Dispersion produced by a hybrid-mode anticrossing

I take two forward modes of a lossless waveguide whose propagation constants cross at one frequency, couple them, and ask how strongly the hybrid branches curve there. The curvature is the group-velocity dispersion, and its excess over the mean of the two reference modes is the extra dispersion. I then ask which mode pairs a mirror plane keeps apart, and finish with numbers for a model of two dissimilar silicon nitride cores.

1. Premises and conventions

Fields vary as exp(i(βz − ωt)), with z along the guide, x horizontal and y vertical. A prime means d/dω. For any branch β(ω), β′ is the inverse group velocity and β″ is the group-velocity dispersion, usually written β2. I call β″ < 0 anomalous and β″ > 0 normal.

My premises are:

(a) The guide is linear, lossless and uniform along z.
(b) Near the crossing frequency ω0 the field stays in the span of two reference modes, a and b, with amplitudes A_a(z) and A_b(z).
(c) Both modes carry power towards +z. The reference fields are chosen power-orthonormal, so the total power is P = |A_a|² + |A_b|².
(d) The coefficients below are smooth functions of ω.

For two neighbouring cores, the reference fields are orthonormal combinations, each associated with one core. The coefficients refer to that basis.

2. The propagation matrix

Linearity and uniformity give, at fixed ω,

dA/dz = iBA, with A = (A_a, A_b)ᵀ

and a 2 × 2 matrix B independent of z. I find its form from power conservation. With P = A†A,

dP/dz = (iBA)†A + A†(iBA) = iA†(B − B†)A.

This must vanish for every A. The matrix i(B − B†) is Hermitian, and a Hermitian matrix whose quadratic form vanishes for every vector is zero. Hence B = B†, or

B = [ β_a   K ]
    [ K*   β_b ]

with β_a and β_b real. Codirectional propagation entered through the plus sign in P.

I now define

β̄ = (β_a + β_b)/2, δ = (β_a − β_b)/2, κ = |K|.

The crossing condition is β_a(ω0) = β_b(ω0), so δ(ω0) = 0. The difference of inverse group velocities there is

D1 = β_a′(ω0) − β_b′(ω0), so δ′(ω0) = D1/2.

3. The hybrid branches

A hybrid is a solution A(z) = C exp(iβz) with constant C, so BC = βC. The determinant condition is

(β_a − β)(β_b − β) − |K|² = 0.

Since β_a = β̄ + δ and β_b = β̄ − δ, the left side equals (β − β̄)² − δ² − κ². The two roots are therefore

β± = β̄ ± S, S = √(δ² + κ²).

At the crossing S = κ, and the branches are separated by

β+ − β− = 2|K|.

To see what the hybrids are, I write K = κ exp(iφ). At ω0 the vectors

C± = (1, ±exp(−iφ))ᵀ/√2

satisfy BC± = (β̄ ± κ)C±, as multiplication of each row shows. Each hybrid carries half its power in a and half in b. The phase φ changes the relative phase of the two parts but leaves the branches unchanged.

4. Curvature at the crossing

I assume K(ω0) ≠ 0. Then S is smooth near ω0, and I can differentiate S² = δ² + κ² instead of the square root. The first derivative gives

SS′ = δδ′ + κκ′.

The second gives

S′² + SS″ = δ′² + δδ″ + κ′² + κκ″.

At ω0, δ = 0 and S = κ. The first relation then gives S′ = κ′. Substitution into the second cancels κ′² on both sides and leaves

S″(ω0) = δ′²/κ + κ″ = D1²/(4|K|) + |K|″.

The term δδ″ has dropped out, so a difference between the dispersions of the two reference modes does not alter S″ at the crossing. The two reference dispersions enter β±″ through their mean:

β±″(ω0) = (β_a″ + β_b″)/2 ± [D1²/(4|K|) + |K|″].

For a coupling independent of frequency, |K|″ = 0 and the extra dispersion is

+D1²/(4|K|) on the branch with larger β,
−D1²/(4|K|) on the branch with smaller β.

"Extra" means measured from the mean dispersion of the two reference modes. The sign of D1 does not matter, because D1 enters squared.

5. The same result from power fractions

I want a second route that shows where the sign comes from. Keep κ constant and let w be the fraction of power in mode a on the upper branch. The first row of BC = β+C reads

(δ − S)C_a + KC_b = 0.

Therefore |C_b|²/|C_a|² = (S − δ)²/κ². Because κ² = (S − δ)(S + δ), this ratio is (S − δ)/(S + δ), and normalisation gives

w = (1 + δ/S)/2.

Differentiating β+ = β̄ + S with constant κ gives β+′ = β̄′ + δδ′/S. Since 2w − 1 = δ/S, this is

β+′ = wβ_a′ + (1 − w)β_b′.

The inverse group velocity of the hybrid is thus the power-weighted mean of the two reference values. At the crossing w = 1/2 and

w′ = δ′/(2κ) = D1/(4κ).

Differentiating the weighted mean once more gives the mean of β_a″ and β_b″, plus w′D1 = D1²/(4κ). This agrees with Section 4. If D1 > 0, the upper branch gains a share of mode a as ω rises, and a has the larger inverse group velocity. If D1 < 0, it gains a share of b, which then has the larger one. Either way β+′ is pushed upward. On the lower branch the fractions are exchanged, so the push has the opposite sign.

6. Spectral profile and the price of a large peak

Let Ω = ω − ω0. For the profile I add three premises over the band considered: κ is constant, D1 ≠ 0, and δ = D1Ω/2. The last one makes the two reference dispersions equal. With the scaled detuning

u = |D1|Ω/(2κ),

I have S = κ√(1 + u²). The second derivative of √(1 + u²) with respect to u is (1 + u²)^(−3/2), so the chain rule gives

S″(Ω) = [D1²/(4κ)] (1 + u²)^(−3/2).

The peak is at Ω = 0. Half the peak is reached when (1 + u²)^(3/2) = 2, that is, at |u| = √(2^(2/3) − 1). The full width at half maximum in angular frequency is

ΔΩ = (4κ/|D1|) √(2^(2/3) − 1).

Halving κ doubles the peak and halves the width. Their product is |D1|√(2^(2/3) − 1), independent of κ.

The area under the whole profile obeys a similar rule. From S′ = (|D1|/2) u/√(1 + u²), S′ runs from −|D1|/2 to +|D1|/2 as Ω runs over the extended linear model, so

∫ S″ dΩ = |D1|.

The coupling therefore sets how this fixed change of inverse group velocity is spread over frequency.

7. When a mirror plane removes the coupling

Suppose the section has scalar permittivity, no magnetic response, and an up-down mirror plane at y = 0: ε(x, −y) = ε(x, y). The mirror operation acts on the electric field as

(E_x, E_y, E_z)(x, y) → (E_x, −E_y, E_z)(x, −y).

The magnetic field, an axial vector, becomes (−H_x, H_y, −H_z)(x, −y). Maxwell's equations in this section map solutions to solutions under the combined operation. The operation leaves ω, the z-dependence and the power flow along z unchanged.

I choose reference modes of definite mirror parity p, where p = +1 or −1 is the factor acquired by the complete field. The labels mean the following:

TE1: the main component E_x is even in y and has one sign change along x. Hence p = +1.
TM0: the main component E_y is even in y and has no sign change. The minus sign in front of E_y gives p = −1.

On the amplitudes the mirror acts as Π = diag(p_a, p_b). If A(z) solves dA/dz = iBA, so does ΠA(z). Comparing the two equations for arbitrary A gives ΠB = BΠ. The upper off-diagonal element of this equality is

(p_a − p_b)K = 0.

For TM0 and TE1, p_a − p_b = −2, and so K = 0. Their propagation constants can cross without forming hybrids. The formula with |K| in the denominator does not apply, since its derivation required K(ω0) ≠ 0. Each mode simply keeps its own dispersion.

A left-right mirror does not give the same prohibition. It acts as (−E_x, E_y, E_z)(−x, y). In a section with that symmetry, TE1 has E_x odd in x, so its parity is +1. TM0 has E_y even in x, so its parity is also +1. The off-diagonal condition is then 0 · K = 0 and leaves K free. A nonzero TM0–TE1 coupling therefore requires the up-down symmetry to be broken.

For two TE modes whose main component E_x is even in y, both up-down parities are +1. The up-down mirror then leaves K free, and I use such a pair next.

8. Illustration: two dissimilar silicon nitride cores

My model has a wide and a narrow silicon nitride core side by side, with a common up-down mirror plane. Mode a is TE1 of the wide core and mode b is TE0 of the narrow core. I place their crossing at a vacuum wavelength of 1550 nm.

The remaining inputs are assumed model parameters: group indices n_a = 2.15 and n_b = 2.05, a real, frequency-independent coupling K = 5 mm⁻¹, and the same dispersion β_a″ = β_b″ = 0.5 ps²/m for both reference modes. The results belong to this model. They use the premises of Section 6 over the band quoted.

Since a group index is c times the inverse group velocity,

D1 = (n_a − n_b)/c = 0.334 ps/mm.

The branch separation at the crossing is 2|K| = 10 mm⁻¹. Divided by the vacuum wavenumber 2π/λ0, it is an effective-index difference of 0.00247.

The extra dispersion has magnitude

D1²/(4|K|) = 5.56 ps²/m.

Adding it to, and subtracting it from, the mean gives

upper branch: β+″ = 6.06 ps²/m,
lower branch: β−″ = −5.06 ps²/m.

The upper hybrid is normal and the lower one anomalous, although both reference modes are normal. As a check I diagonalise B at ω0 and at detunings of ±0.1 rad/ps, then form second differences of the eigenvalues. They give 6.06 ps²/m and −5.06 ps²/m.

The full width at half maximum of the extra dispersion is ΔΩ/(2π) = 7.31 THz.

I can also find the band in which the lower hybrid stays anomalous. Write b for the common reference dispersion and r = D1²/(4|K|b). The condition β−″ < 0 is

(1 + u²)^(3/2) < r.

For r > 1 the band edges are at

Ω = ±(2|K|/|D1|) √(r^(2/3) − 1).

Here r = 11.1, and the edges lie 9.52 THz on either side of the crossing. In vacuum wavelength the anomalous band runs from 1477 nm to 1630 nm.

How does the dispersion of the two hybrids change as the frequency moves away from the crossing? The figure plots β±″ against Ω/(2π) for n_a = 2.15, n_b = 2.05, K = 5 mm⁻¹ and a common reference dispersion of 0.5 ps²/m. The upper branch stays normal throughout, while the lower one is anomalous around the crossing and turns normal where it meets the zero line, 9.52 THz to either side.

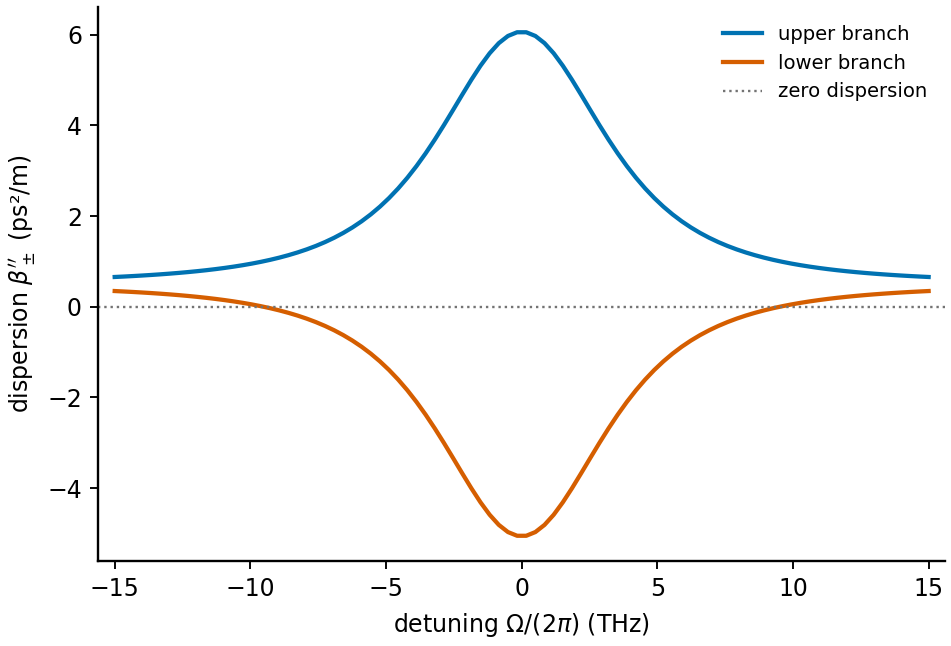

The condition r > 1 also bounds the coupling. With the other parameters held fixed, the lower hybrid is anomalous at the crossing when

0 < |K| < D1²/(4b) = 55.6 mm⁻¹.

The chosen coupling satisfies this bound. Within it, reducing |K| makes the dispersion at the crossing more negative, while the half-maximum width shrinks in proportion to |K|.